# Flip charge of a symmetric latch: the diagonal, not the switching voltage

An SRAM cell in hold mode is modelled as two identical cross-coupled inverters with the access transistors off. Node 1 has voltage $V_1$ and is driven by inverter 1, whose input is $V_2$. Node 2 has voltage $V_2$ and is driven by inverter 2, whose input is $V_1$. Each node has a constant capacitance $C$ = 1 fF to fixed potentials, and the supply is $V_{dd}$ = 0.8 V. The cell rests at $(V_1,V_2)=(V_{dd},0)$.

At $t=0$ a charge of magnitude $Q$ is removed from node 1 in an instant. The task is to find the value that $Q$ must exceed for the cell to end at $(0,V_{dd})$.

## A wrong attempt

**This derivation is wrong, and so is its answer.**

1. The impulse lowers node 1 to $V_1(0^+)=V_{dd}-Q/C$ and leaves $V_2=0$.
2. Inverter 2 has the switching voltage $V_s$, at which its static output equals its input. Here $V_s$ is assumed to be 0.4 V.
3. Once $V_1$ is below $V_s$, inverter 2 drives node 2 high, and the feedback completes the flip.
4. The cell therefore flips when $V_{dd}-Q/C<V_s$, which gives

$$Q_{\text{wrong}}=C\,(V_{dd}-V_s).$$

With the numbers above, $Q_{\text{wrong}}$ = 0.400 fC.

## The symptom

Apply the rule to $Q=CV_{dd}$, which exceeds $Q_{\text{wrong}}$ because $V_s>0$.

- A cell at $(V_{dd},0)$ loses this charge from node 1. It starts from $(0,0)$, and the rule predicts the end state $(0,V_{dd})$.
- A cell at $(0,V_{dd})$ loses the same charge from node 2. It also starts from $(0,0)$, and the rule, with the nodes exchanged, predicts $(V_{dd},0)$.

In this model the two voltages determine the later motion. One starting point cannot have two different end states, so the rule contradicts itself.

## The faulty line

The fault is in line 3. The static transfer curve tells where node 2 would settle if $V_1$ were held fixed. But $V_1$ is not held: just after the impulse the input of inverter 1 is still $V_2=0$, so inverter 1 recharges node 1 while inverter 2 charges node 2. Crossing $V_s$ starts a race between the nodes; it does not decide it.

## The mended derivation

**Equations and premises.** Let $I(v_{in},v_{out})$ be the current that an inverter delivers to its output node, positive when it raises the node voltage. Then

$$C\dot V_1=I(V_2,V_1),\qquad C\dot V_2=I(V_1,V_2).$$

The premises are:

- $I$ is continuously differentiable, with $\partial I/\partial v_{out}<0$ and $\partial I/\partial v_{in}\le 0$, also for voltages outside the supply range.
- For every input, $I\ge 0$ at $v_{out}=0$ and $I\le 0$ at $v_{out}=V_{dd}$. Outside the supply range the current therefore drives the node back, and trajectories stay bounded.
- There are three equilibria: $(V_{dd},0)$, $(0,V_{dd})$ and $M=(V_s,V_s)$.
- At $M$, with $g_m=-\partial I/\partial v_{in}$ and $g_o=-\partial I/\partial v_{out}$, the gain $g_m/g_o$ exceeds 1.

**Step 1: no trajectory crosses the diagonal.** If $V_1=V_2$ at some instant, both nodes receive the same current $I(V_1,V_1)$. A solution with equal voltages then exists, and by uniqueness it is the solution through that point. A trajectory that starts with $V_1>V_2$ therefore keeps $V_1>V_2$ at all finite times.

**Step 2: the diagonal leads to $M$.** On the diagonal, $C\dot V=I(V,V)$. The right side falls strictly with $V$ and vanishes at $V_s$, so $V\to V_s$. Linearising about $M$ gives

$$\frac{d}{dt}\begin{pmatrix}\delta V_1\\ \delta V_2\end{pmatrix}=\frac1C\begin{pmatrix}-g_o&-g_m\\-g_m&-g_o\end{pmatrix}\begin{pmatrix}\delta V_1\\ \delta V_2\end{pmatrix}.$$

The direction $(1,1)$ has the rate $-(g_m+g_o)/C<0$, and the direction $(1,-1)$ has the rate $(g_m-g_o)/C>0$. Thus $M$ is a saddle, and the diagonal is its whole stable manifold. No trajectory from off the diagonal ends at $M$.

**Step 3: each side has one end state.** The divergence of the flow is

$$\frac{\partial\dot V_1}{\partial V_1}+\frac{\partial\dot V_2}{\partial V_2}<0,$$

because each term is $\partial I/\partial v_{out}$ divided by $C$. By the Bendixson–Dulac theorem there are no closed orbits and no closed loops of trajectories joining equilibria. By the Poincaré–Bendixson theorem each bounded trajectory then tends to an equilibrium. For a start with $V_1>V_2$, Steps 1 and 2 leave $(V_{dd},0)$; for $V_1<V_2$ they leave $(0,V_{dd})$. The line $V_1=V_2$ is the basin boundary.

**Step 4: the charge.** The impulse puts the cell at $(V_{dd}-Q/C,\,0)$. It flips when this point has $V_1<V_2$, that is, when $V_{dd}-Q/C<0$:

$$\boxed{Q>Q_c=C\,V_{dd}}$$

A positive charge $Q$ added to node 2 instead puts the cell at $(V_{dd},Q/C)$, and the condition $V_1<V_2$ gives the same $Q_c$. The switching voltage $V_s$ has dropped out.

## A check by solving the race

Take a model inverter that switches abruptly: through a conductance $G$ it pulls its output towards $V_{dd}$ when its input is below $V_s$, and towards 0 when its input is above $V_s$. This current is discontinuous, so the race is solved directly, without the theorems above. Let $\tau=C/G$ and $Q>C(V_{dd}-V_s)$, so that node 1 starts below $V_s$. Until one node reaches $V_s$,

$$V_1=V_{dd}-\frac QC e^{-t/\tau},\qquad V_2=V_{dd}\left(1-e^{-t/\tau}\right).$$

The times at which the two expressions reach $V_s$ are

$$t_1=\tau\ln\frac{Q}{C(V_{dd}-V_s)},\qquad t_2=\tau\ln\frac{V_{dd}}{V_{dd}-V_s}.$$

If $t_1<t_2$, node 1 passes $V_s$ first, inverter 2 pulls node 2 back to 0, and the cell recovers. If $t_2<t_1$, node 2 passes $V_s$ first, inverter 1 pulls node 1 to 0, and the cell flips. The condition $t_2<t_1$ is $Q>CV_{dd}$, for any $V_s$ between 0 and $V_{dd}$.

The comparison of $t_1$ with $t_2$ is plotted against the removed charge, from $Q_{\text{wrong}}$ upwards, for $C$ = 1 fF, $V_{dd}$ = 0.8 V and $V_s$ = 0.4 V. The time $t_1$ grows with $Q$ while $t_2$ stays constant, and the curves cross at $Q_c$. To the left of the crossing node 1 reaches $V_s$ first and the cell recovers; to the right node 2 does and the cell flips.

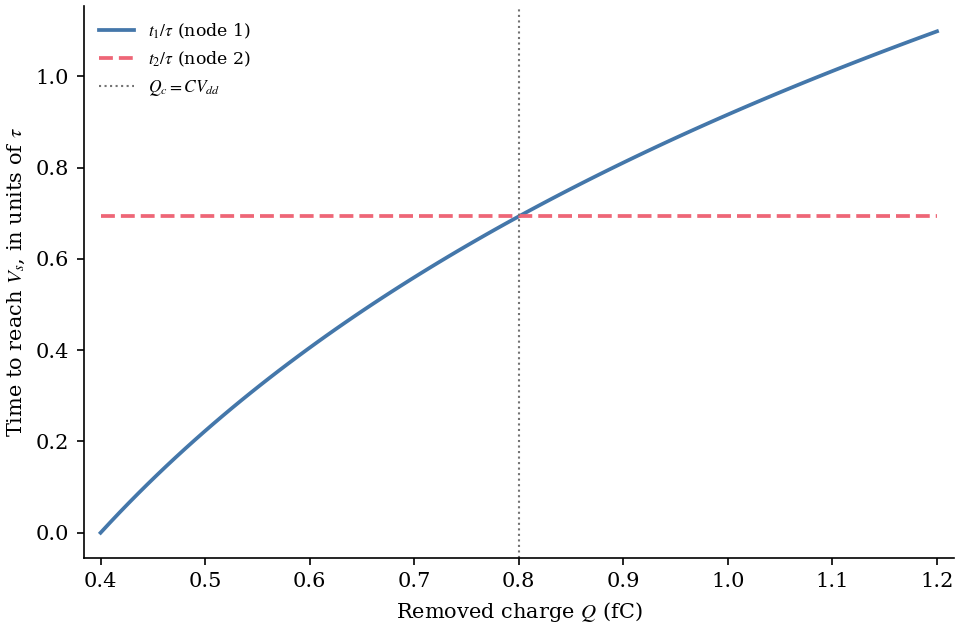

Two chosen charges, both above $Q_{\text{wrong}}$, show the two outcomes:

| $Q$ (fC) | $V_1(0^+)$ (V) | $t_1/\tau$ | $t_2/\tau$ | Outcome |
|---|---|---|---|---|
| 0.6 | 0.200 | 0.405 | 0.693 | recovers |
| 1.0 | −0.200 | 0.916 | 0.693 | flips |

In the first row node 1 starts below the switching voltage, and the cell still keeps its state.

## Size of the error

| Quantity | Wrong rule | Mended result |
|---|---|---|
| Formula | $C(V_{dd}-V_s)$ | $CV_{dd}$ |
| Charge (fC) | 0.400 | 0.800 |
| Charge in units of $e$ | 2500 | 4990 |

The wrong rule falls short by $CV_s$ = 0.400 fC, which is 50 % of the correct charge. The correct charge is larger by the factor $V_{dd}/(V_{dd}-V_s)$ = 2. The size of this error depends on the assumed $V_s$; the mended result $Q_c$ does not.